Dear Marta,

The asymmetric line in your zinc photoabsorption problem follows from a kernel that does not depend on frequency. Here it is as a worked problem with numbers. They belong to a model zinc atom: every parameter called assumed below is chosen for the exercise, and the results are the model's.

PROBLEM

A closed-shell Zn atom has one bound Kohn–Sham transition q, 3d → 4p, whose energy lies inside the continuum of transitions q_E, 4s → εp. Both are coupled to spin singlets with L = 1, M = 0, and the light is polarised along z. Assumed data:

Kohn–Sham energy of q: ω_q = 11.50 eV
Self-coupling: (q|f_Hxc|q) = 0.15 eV
Coupling to the continuum: (q|f_Hxc|q_E) = 0.08 eV^½
Continuum window: E₁ = 9.0 eV to E₂ = 20.0 eV
Dipole length of q: d_q = 0.20 a₀
Dipole length of the continuum: d_E = 0.15 a₀/eV^½

The coupling and d_E are constant inside the window and zero outside it. Find the resonance energy, the width, the Fano parameter, the maximum and the zero of the cross section, and its value at a photon energy of 11.90 eV.

Conventions: ω means the photon energy and E the transition energy, both in eV. Orbitals are real, and continuum states are normalised to δ(E − E′), which puts eV^½ into the coupling. Dipole lengths are matrix elements of z and include the singlet factor √2. The symbol a₀ is the Bohr radius, and α is the fine-structure constant.

SOLUTION

1. The matrix

I use the Tamm–Dancoff approximation and an adiabatic kernel, which is real and independent of ω. For a singlet, the same-spin and opposite-spin couplings add. With f_xc taken as the average of its two spin components, this gives a factor 2:

V_E = 2(q|f_Hxc|q_E)

The bound diagonal element is

E_b = ω_q + 2(q|f_Hxc|q).

Coupling among the continuum transitions is left out, so their diagonal elements are E. Call the whole matrix A. Both kinds of transition are single excitations, so this frequency-independent matrix contains them both.

2. The driven equations

Up to a common factor set by the field, the response amplitudes x obey (ω + i0 − A)x = d. Written out:

(ω − E_b) x_q − ∫ V_E x_E dE = d_q
(ω + i0 − E) x_E − V_E x_q = d_E

The second line gives x_E = (d_E + V_E x_q)/(ω + i0 − E). Insert this in the first, and use 1/(ω + i0 − E) = P 1/(ω − E) − iπδ(ω − E), where P denotes the principal value. The result is

x_q = (D − iπV d)/(ω − E_b − F + iπV²),

where V and d are V_E and d_E at E = ω, and

F = P∫ V_E²/(ω − E) dE
D = d_q + P∫ V_E d_E/(ω − E) dE.

F shifts the level, and D is the dressed dipole. The imaginary term in the denominator comes from the continuum integral, since the kernel itself is real.

3. The profile

The dipole strength per unit energy is S = −(1/π) Im(d_q x_q + ∫ d_E x_E dE). Define

Γ = 2πV²
ε = 2(ω − E_b − F)/Γ
q_F = D/(πV d).

Eliminating x_E from S as well leaves

S = d² {1 − Im[(q_F − i)²/(ε + i)]}.

The imaginary part of the bracket is −(q_F² − 1 + 2q_F ε)/(1 + ε²). Therefore

S = d² (q_F + ε)²/(1 + ε²).

In the dipole approximation σ = 4π²α ω S, so

σ = σ₀ (q_F + ε)²/(1 + ε²), with σ₀ = 4π²α ω d².

To obtain a profile with constant parameters, I evaluate F, D and σ₀ at the resonance energy ω_r, defined by ω_r = E_b + F(ω_r). Then ε = 2(ω − ω_r)/Γ.

4. Width and position

V = 2 × 0.08 eV^½ = 0.160 eV^½
V² = 0.0256 eV
Γ = 2πV² = 0.161 eV
E_b = 11.50 eV + 2 × 0.15 eV = 11.800 eV

For the constant coupling, the principal value integral is elementary:

F(ω) = V² Λ(ω), with Λ(ω) = ln[(ω − E₁)/(E₂ − ω)].

The root of ω = E_b + F(ω) next to E_b is

ω_r = 11.772 eV,

where Λ = −1.09 and F = −0.0279 eV. The shift is downward because ω_r lies nearer to the lower edge of the window than to the upper one.

5. Fano parameter

The same logarithm dresses the dipole:

D = d_q + V d_E Λ(ω_r) = 0.174 a₀

The product V d_E has the unit eV^½ · a₀/eV^½ = a₀, so q_F is a pure number:

q_F = D/(πV d_E) = 2.31

With the bare d_q in place of D it would be 2.65. The dressing reduces q_F here because Λ is negative while V, d_q and d_E are positive.

6. Cross section

The background is

σ₀ = 4π²α ω_r d_E² = 0.0214 Å²,

with units eV · a₀²/eV = a₀², converted to Å².

Setting the derivative of the profile to zero gives ε = 1/q_F for the maximum and ε = −q_F for the minimum. Hence:

Maximum: ω = ω_r + Γ/(2q_F) = 11.807 eV, where σ = σ₀(1 + q_F²) = 0.135 Å²
Zero: ω = ω_r − q_F Γ/2 = 11.587 eV

At the requested photon energy of 11.90 eV, ε = 1.59 and

σ = 0.0920 Å².

7. Check on the constant parameters

The model also allows F, D and σ₀ to be evaluated at the photon energy itself. Repeating the last step in this way gives σ = 0.0946 Å², which is 1.03 times the value above.

The profile with constant parameters is compared here with the cross section whose F, D and σ₀ are evaluated at each photon energy, with all the assumed data of the problem held fixed. The two curves nearly coincide around the zero and the maximum, which lie on opposite sides of ω_r. Above the maximum they separate slowly, and the constant parameters give the lower cross section.

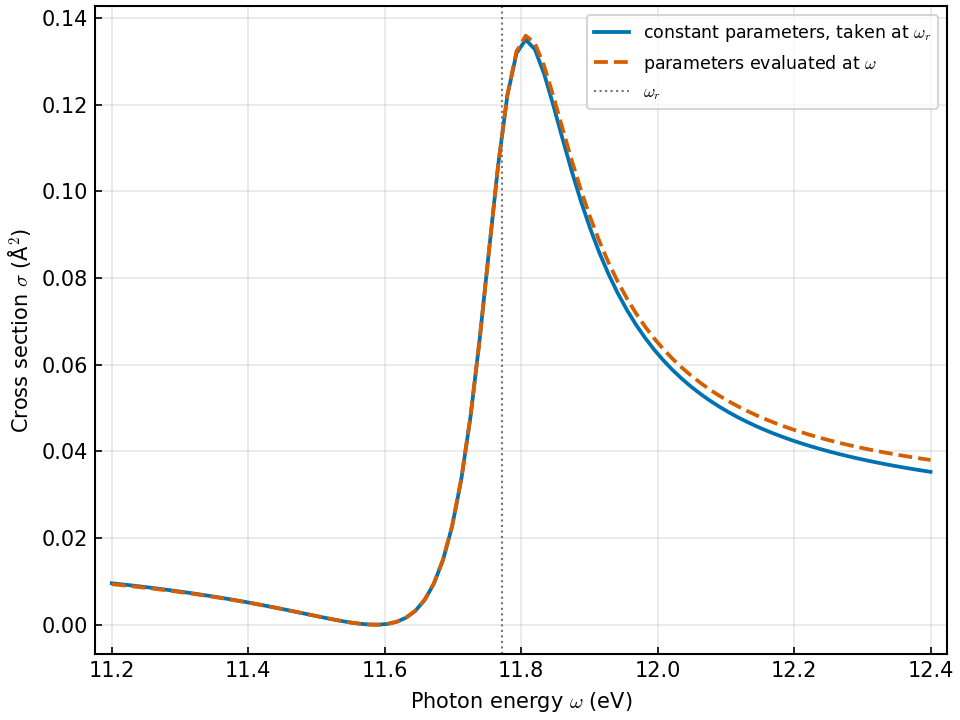

8. Reading the line

The maximum does not sit at ω_r: it lies Γ/(2q_F) = 0.0349 eV above it. The zero lies below ω_r because q_F is positive. Reversing the sign of d_E alone reverses D/d_E only in its bare part, d_q/d_E; the dressing part, VΛ, keeps its sign. The asymmetry therefore carries information about the relative sign of the bare dipoles as well as about the coupling.

If the kernel is set to zero, A becomes diagonal, and the same atom absorbs in a sharp line at ω_q on top of a smooth background. The off-diagonal element V_E turns these two separate contributions into one interfering profile.

Yours,
Jonas